Equal-margin placement of memory levels with unequal widths

1. Premises and definitions

A memory cell stores one of N ≥ 2 levels, numbered k = 0, 1, …, N−1 in order of rising threshold voltage V_T. A cell that holds n bits has N = 2ⁿ.

Premise 1. At the moment of reading, the threshold voltage of a cell in level k is a random variable with mean μ_k and standard deviation σ_k > 0, called the width of the level. The widths are given and do not change when the means are moved.

Premise 2. The outer means are fixed, with μ_(N−1) − μ_0 = W > 0. The window W is thus measured from mean to mean. The N−2 inner means are continuously adjustable.

Premise 3. There are N−1 continuously adjustable read levels r_0, …, r_(N−2), with μ_i ≤ r_i ≤ μ_(i+1). A cell is reported as level k when r_(k−1) < V_T ≤ r_k, where r_(−1) = −∞ and r_(N−1) = +∞.

The statements about error probabilities use two further premises.

Premise 4. The threshold voltage in each level has a Gaussian distribution.

Premise 5. Each level is stored with probability 1/N.

A choice of inner means and read levels that obeys Premises 2 and 3 is called a placement. The read level r_i forms boundary i, between levels i and i+1. Unless other limits are shown, Σ_i runs over the boundaries, i = 0 to N−2, and Σ_k over the levels, k = 0 to N−1.

Each boundary has two normalised margins, the distances from the read level to the adjacent means, each in units of the width of its own level:

a_i = (r_i − μ_i)/σ_i,   b_i = (μ_(i+1) − r_i)/σ_(i+1).   (1)

The worst margin m of a placement is the smallest of these 2(N−1) numbers. The width sum is

S = Σ_i (σ_i + σ_(i+1)) = Σ_k c_k σ_k,   (2)

where c_k counts the boundaries of level k: c_k = 1 for the two outer levels and c_k = 2 for the inner ones. The largest and smallest widths are written σ_max and σ_min.

2. Statement

Theorem. Under Premises 1 to 3, the largest attainable worst margin is

z = W/S.   (3)

It is attained by a single placement, the equal-margin placement, in which every a_i and b_i equals z. Its means and read levels are given by

μ_(i+1) − μ_i = z(σ_i + σ_(i+1)),   (4)

r_i = μ_i + zσ_i.   (5)

Corollary A. Uniformly spaced means allow a worst margin of at most z times the ratio of the average to the largest of the pair sums σ_i + σ_(i+1).

Corollary B. If level k widens by Δσ and the placement is optimised again, z is divided by 1 + c_k Δσ/S. If instead the widths are kept and each distance between a mean and an adjacent read level departs from its equal-margin value by at most δ ≤ zσ_min, the worst margin is at least z − δ/σ_min.

Corollary C. Let Q(x) be the probability that a standard Gaussian variable exceeds x. Under Premises 1 to 4, the equal-margin placement minimises the largest probability that a level is misread in a given direction, and this minimum is Q(z). With Premise 5, its mean probability of misreading a level is

P_eq = 2(N−1)Q(z)/N.   (6)

Corollary D. Under Premises 1 to 5, and for a window larger than the value W_c defined in Section 7, the equal-margin placement also minimises the mean error probability if and only if all widths are equal.

3. Proof of the theorem

Step 1. The gap at one boundary. Multiplying the definitions (1) by the widths gives σ_i a_i = r_i − μ_i and σ_(i+1) b_i = μ_(i+1) − r_i. In their sum the read level cancels:

σ_i a_i + σ_(i+1) b_i = μ_(i+1) − μ_i.   (7)

At fixed means, moving a read level therefore raises one margin and lowers the other.

Step 2. The window identity. Add (7) over all boundaries. On the right each inner mean occurs once with a plus sign and once with a minus sign, so the sum reduces to μ_(N−1) − μ_0. By Premise 2,

Σ_i (σ_i a_i + σ_(i+1) b_i) = W.   (8)

The coefficients of the margins in (8) add up to S. Dividing by S shows that the average of the margins, weighted by the widths, is W/S for every placement. By Premise 1 neither the weights nor this average depend on the placement.

Step 3. The identity is the sole constraint on non-negative margins. Take any non-negative numbers a_i and b_i that satisfy (8). Starting from the fixed μ_0, define in turn

r_i = μ_i + σ_i a_i,   μ_(i+1) = r_i + σ_(i+1) b_i,   (9)

for i = 0, 1, …, N−2. No increment is negative, so the ordering of Premise 3 holds. The increments add up to W by (8), so the last mean lands at μ_0 + W, as Premise 2 requires. The result is a placement, and by (1) its margins are the chosen numbers. Conversely, (9) is a rearrangement of (1), so a placement can be rebuilt from its margins. Placements thus correspond one to one to sets of non-negative margins that obey (8).

Step 4. The upper bound. Subtract mS from both sides of (8) and use W = zS, which is the definition (3) of z:

Σ_i [σ_i (a_i − m) + σ_(i+1) (b_i − m)] = S(z − m).   (10)

Each margin is at least m and each width is positive, so no term on the left is negative. Since S > 0, it follows that m ≤ z for every placement.

Step 5. The bound is attained. Choose a_i = b_i = z at all boundaries. These numbers are positive, and they make the left side of (8) equal to zS = W. By Step 3 they define a placement, and its worst margin is z. Inserting them in (7) gives (4), and inserting them in the first relation of (9) gives (5).

Step 6. Uniqueness. Suppose that a placement has m = z. The right side of (10) is then zero. A sum of non-negative terms vanishes when each term vanishes and not otherwise, so a_i = b_i = z for every i. By Step 3 these margins fix the placement, which is therefore the one found in Step 5. This completes the proof.

Explicit positions. Adding (4) over the first k boundaries gives, for k ≥ 1,

μ_k = μ_0 + (W/S) Σ_(i=0 to k−1) (σ_i + σ_(i+1)).   (11)

Solving (4) for z and inserting the result in (5) expresses each read level through its two neighbouring means:

r_i = (σ_(i+1) μ_i + σ_i μ_(i+1))/(σ_i + σ_(i+1)).   (12)

The midpoint of these means lies at μ_i + z(σ_i + σ_(i+1))/2. Subtracting it from (5) leaves z(σ_i − σ_(i+1))/2, so the read level is displaced from the midpoint toward the narrower level. An inner level k is reported over the interval from μ_k − zσ_k to μ_k + zσ_k, which is centred on its mean and has a length proportional to its width.

It also follows from (3) that a required margin z_req can be met if and only if W ≥ z_req S. For a common width σ, the sum is S = 2(N−1)σ, the means are uniformly spaced, and the read levels lie at the midpoints.

4. Proof of Corollary A

Let all means be prescribed. Each read level enters the two margins of its own boundary and no others, so the read levels can be optimised separately. A single boundary is the case N = 2 of the theorem, with its gap in place of W. Its best read level is (12), and both its margins then equal

z_i = (μ_(i+1) − μ_i)/(σ_i + σ_(i+1)).   (13)

With uniform spacing every gap is W/(N−1). The smallest z_i belongs to the boundary with the largest pair sum, so the best worst margin is

z_u = W/[(N−1) max_i (σ_i + σ_(i+1))].   (14)

Division by (3) gives z_u/z = [S/(N−1)]/max_i (σ_i + σ_(i+1)). The numerator is the average pair sum, which proves the corollary. An average does not exceed the largest term, so z_u ≤ z, with equality when all pair sums are the same.

If the read levels are also put at the midpoints, every mean lies W/[2(N−1)] from its adjacent read levels. The widest level then sets the worst margin:

z_mid = W/[2(N−1)σ_max].   (15)

No pair sum exceeds 2σ_max, and hence z_mid ≤ z_u ≤ z.

5. Proof of Corollary B

Let σ_k grow by Δσ > 0. By (2) the width sum becomes S + c_k Δσ, and the theorem applied to the new widths gives

z_new = W/(S + c_k Δσ) = z/(1 + c_k Δσ/S).   (16)

In the limit of small Δσ this yields ∂z/∂σ_k = −c_k z/S. The optimum is thus twice as sensitive to the width of an inner level as to that of an outer level, whatever their present widths are.

If the means and read levels are left where they were, level k keeps the distance zσ_k to its read levels while its width grows. The other margins are unchanged, so the worst margin becomes

z_held = zσ_k/(σ_k + Δσ) = z/(1 + Δσ/σ_k).   (17)

The other levels contribute positive terms to S, so c_k σ_k < S. Therefore c_k/S < 1/σ_k and z_held < z_new.

For the second part, keep the widths and let each distance in the numerators of (1) change by at most δ. The distances were at least zσ_min, so the ordering of Premise 3 survives when δ ≤ zσ_min. A margin of level k changes by at most δ/σ_k, which does not exceed δ/σ_min. Consequently

m ≥ z − δ/σ_min.   (18)

Rounding each read level to the nearest point of a voltage grid of pitch Δr, with the means unchanged, is the case δ = Δr/2.

6. Proof of Corollary C, and bit errors

The standard Gaussian density and its upper tail are

φ(x) = exp(−x²/2)/√(2π),   Q(x) = ∫ from x to ∞ of φ(t) dt = ½ erfc(x/√2).   (19)

By Premise 4, t = (V_T − μ_k)/σ_k has the density φ for a cell in level k. A cell in level i is read too high when V_T > r_i, that is, when t > a_i. This has probability Q(a_i). A cell in level i+1 is read too low when V_T ≤ r_i, that is, when t ≤ −b_i. Since φ is even, this has probability Q(b_i).

The derivative Q′ = −φ is negative, so the largest of these probabilities belongs to the smallest margin and equals Q(m). Minimising it is the same as maximising m. By the theorem its least value is Q(z), reached in the equal-margin placement.

For a given cell, reading too high and reading too low exclude each other, so their probabilities add. Weighting each level by 1/N according to Premise 5 gives the mean error probability of any placement:

P = (1/N) Σ_i [Q(a_i) + Q(b_i)].   (20)

In the equal-margin placement all 2(N−1) terms equal Q(z), which proves (6). An inner level is then misread with probability 2Q(z) and an outer level with probability Q(z).

To count wrong bits, let N = 2ⁿ and label the levels with a Gray code, in which adjacent labels differ in one bit. A misread into an adjacent level spoils one bit. A misread that skips a level spoils between 1 and n bits. If P_skip is the mean probability of a skip, the expected number of wrong bits per cell lies between P_eq and P_eq + (n−1)P_skip. The bit error probability p_b, averaged over the n bits, thus obeys

P_eq/n ≤ p_b ≤ P_eq/n + (n−1)P_skip/n.   (21)

A cell in level k−1 skips the inner level k when V_T > r_k. By (4) and (5), this read level lies z(σ_(k−1) + 2σ_k) above the cell's mean. Likewise a cell in level k+1 skips level k when V_T ≤ r_(k−1), which lies z(σ_(k+1) + 2σ_k) below its mean. Dividing each distance by the width of the stored level gives

P_skip = (1/N) Σ_(k=1 to N−2) [Q(z(1 + 2σ_k/σ_(k−1))) + Q(z(1 + 2σ_k/σ_(k+1)))].   (22)

7. Proof of Corollary D

By Step 3, minimising P means minimising (20) over non-negative margins that obey (8). For a parameter y ≥ 0, assign to level k, at each of its boundaries, the margin

x_k = √(y² + 2 ln(σ_max/σ_k)).   (23)

Inserting (23) in (19) gives φ(x_k) = λσ_k, with the same constant λ = φ(y)/σ_max for all levels. The window identity (8) becomes

Σ_k c_k σ_k x_k = W.   (24)

The left side is continuous in y, rises strictly and grows without bound. At y = 0 it has the value

W_c = Σ_k c_k σ_k √(2 ln(σ_max/σ_k)).   (25)

For W > W_c, equation (24) therefore has one positive root y, and the margins x_k define a placement.

The second derivative Q″(x) = xφ(x) is positive for x > 0, so Q is strictly convex on x ≥ 0 and lies above its tangents there. For any margin x ≥ 0 of level k,

Q(x) ≥ Q(x_k) − λσ_k (x − x_k),   (26)

with equality at x = x_k and nowhere else. Add (26) over all 2(N−1) margins of an arbitrary placement. The products σ_k x add up to W by (8), and the products σ_k x_k add up to W by (24). The terms in λ cancel, leaving

P ≥ P_min = (1/N) Σ_k c_k Q(x_k).   (27)

The placement (23) attains this bound and is the unique minimiser of P. Its margins are all equal if and only if all widths are equal, which proves the corollary. For unequal widths its worst margin is y, that of the widest level. The uniqueness of the two optima then gives y < z and P_min < P_eq.

8. Numerical illustration: three bits in a window of 6 V

Take a model flash cell with n = 3, so that there are 8 levels and 7 read levels, and with W = 6 V. The lowest mean is assumed to be μ_0 = −2 V. The widths in the table are assumed as well, with a broad erased level 0 and narrower programmed levels. All results are those of this model under Premises 1 to 5.

Equation (2) gives S = 1.52 V, and (3) gives z = 3.947. The gaps, means and read levels follow from (4), (11) and (5).

Level k | σ_k (mV) | μ_k (V) | Gap to next mean (V) | r_k (V)
0 | 300 | -2.000 | 1.500 | -0.816
1 | 80 | -0.500 | 0.632 | -0.184
2 | 80 | 0.132 | 0.671 | 0.447
3 | 90 | 0.803 | 0.711 | 1.158
4 | 90 | 1.513 | 0.750 | 1.868
5 | 100 | 2.263 | 0.829 | 2.658
6 | 110 | 3.092 | 0.908 | 3.526
7 | 120 | 4.000 | none | none

Boundary 0 has the largest pair sum and receives the largest gap. Its read level lies 434 mV above the midpoint of the two means, toward the narrower level 1.

Each of the 14 one-sided error probabilities is Q(z) = 3.95 × 10⁻⁵, and (6) gives P_eq = 6.91 × 10⁻⁵. With a Gray code, (21) and (22) put the bit error probability at P_eq/3 = 2.30 × 10⁻⁵ plus a contribution from skips of at most 5.9 × 10⁻¹¹.

Uniform spacing would give gaps of 0.857 V. With read levels chosen by (12), the worst margin would be z_u = 2.26, and (13) and (20) would give a mean error probability of 0.00304, which is 44 times P_eq. With midpoint read levels the worst margin would fall to z_mid = 1.43. By (14), uniformly spaced means would need a window of 10.5 V to reach the margin that the equal-margin placement reaches in 6 V.

Equation (20) turns the margins of each placement into a mean error probability, which is plotted against the window W with the widths held at their tabulated values. The equal-margin value P_eq stays close to the least attainable value P_min of (27) over the whole range. With uniformly spaced means the error probability falls much more slowly for either choice of read levels, because boundary 0, next to the broad erased level, keeps a worst margin well below z.

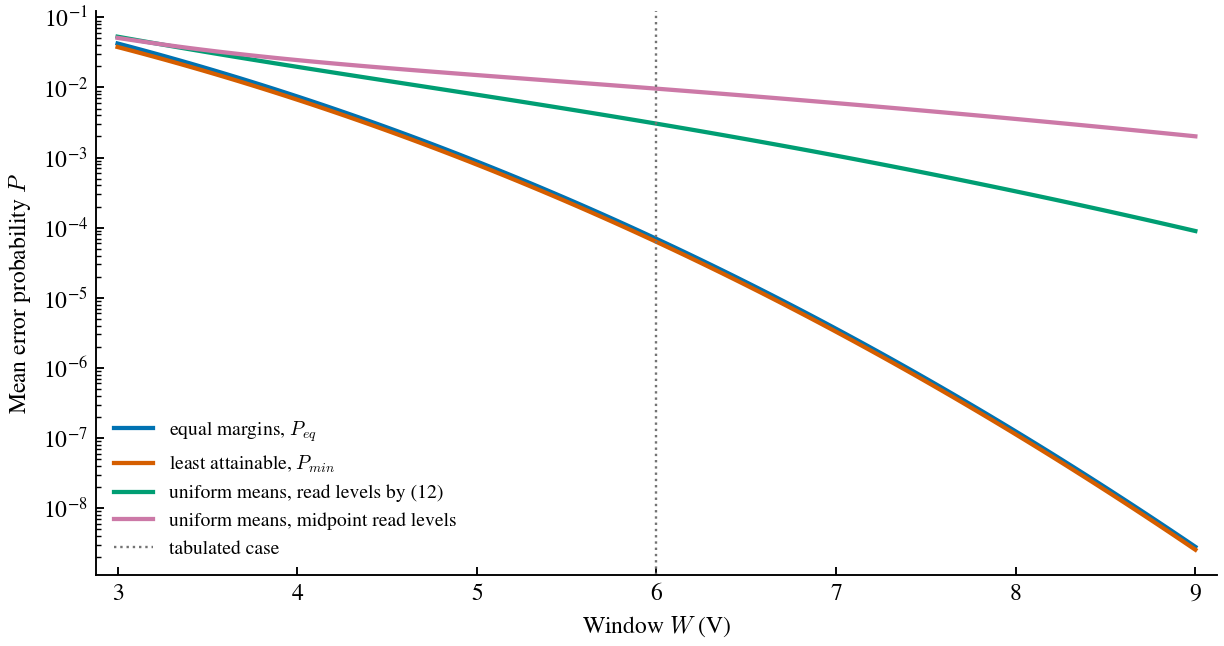

If level 3 widens by an assumed 30 mV, the tabulated placement is left with z_held = 2.96, while a new equal-margin placement gives z_new = 3.80. With the original widths and the read levels rounded to multiples of an assumed pitch of 20 mV, (18) guarantees m ≥ 3.82; evaluating (1) at the rounded voltages gives m = 3.85.

Finally, (25) gives W_c = 1.85 V, which is below W, so Corollary D applies. The root of (24) is y = 3.71, and (27) gives P_min = 6.27 × 10⁻⁵. In this model the equal-margin placement thus has a mean error probability 10 percent above the least attainable value, and it lowers the largest one-sided error probability from Q(y) = 1.05 × 10⁻⁴ to Q(z) = 3.95 × 10⁻⁵.